The turning-point assumption in whispering-gallery resonances

Student: For a sphere of real, constant index n > 1 in vacuum, with radius a and x = 2πa/λ, the resonances sit at

nx = ν + 2^(−1/3) α_i ν^(1/3) − P/√(n² − 1) + (3/10) 2^(−2/3) α_i² ν^(−1/3) + O(ν^(−2/3)).

Here ν = l + 1/2, Ai(−α_i) = 0, and P = n for TE or 1/n for TM. Why does the polarisation term ignore the radial order i? A larger α_i moves nx further from ν.

Lecturer: Because that term is worked out as if nx equalled ν, the turning point of the inner wave. Let ψ(z) = z j_l(z) inside and χ(x) = x y_l(x) outside, the standing-wave convention for a resonance position. The sphere is non-magnetic, so matching tangential fields gives

ψ′(nx)/ψ(nx) = χ′(x)/[P χ(x)].

Student: Where does the assumption enter?

Lecturer: Twice. Write nx = z₀ − δ, where z₀ is the i-th zero of ψ. The terms without P are the expansion of z₀, so δ carries the polarisation. Outside, χ′/χ = −q with q = √(n²ν²/(nx)² − 1) + O(1/ν). Inside, u = ψ/ψ′ obeys

u′ = 1 + Qu², Q = 1 − l(l + 1)/z², u(z₀) = 0.

Setting nx = ν in q and z = ν in Q gives q = √(n² − 1) and Q = 0 to leading order. Then u = −δ, and matching requires u = −P/q, so δ = P/√(n² − 1).

Student: So drop it. Surely you just correct q?

Lecturer: That would miss half the job. Put nx = ν(1 + ε), with ε = 2^(−1/3) α_i ν^(−2/3) to leading order. Then

q = √(n² − 1) − n²ε/√(n² − 1) + …, Q = 2ε + …

Integrating the equation for u back from z₀ gives δ + Qδ³/3 = P/q, up to O(1/ν). Hence

δ = P/q − 2εP³/(3q³)
= P/√(n² − 1) + εP(n² − 2P²/3)/(n² − 1)^(3/2) + O(1/ν).

The slower decay outside raises δ; the curvature of ψ inside lowers it. The first correction to nx is therefore

Δ = −2^(−1/3) α_i P(n² − 2P²/3)/(n² − 1)^(3/2) · ν^(−2/3).

It depends on i, as you wanted. For n > 1 the bracket is positive in both polarisations, so Δ is negative.

Student: Does it matter for a water droplet of 10 µm radius near 600 nm?

Lecturer: Model the droplet with an assumed index n = 1.33. Take the TE mode l = 131, i = 1, with α₁ = 2.338. The formula you quoted gives nx = 139.623, or λ = 598.51 nm. The correction is Δ = −0.0835, which moves the line by 0.36 nm to longer wavelength. For TM with the same l and i, Δ = −0.111.

Student: How do I know the omitted terms don't undo that?

Lecturer: Solve the TE matching condition numerically. It gives nx = 139.533, so your formula needed a shift of −0.0908. After adding Δ, the remaining difference is −0.0073. For this mode, dropping the turning-point assumption removes most of the error.

The correction Δ follows the shift your formula needs across the whole range of l, and the gap between them narrows as l grows. Both are plotted for TE modes with i = 1 and n = 1.33, with the zero line standing for your formula left uncorrected.

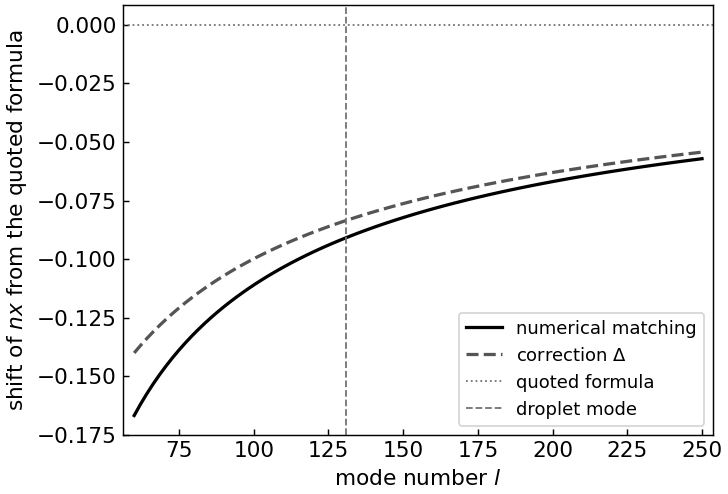

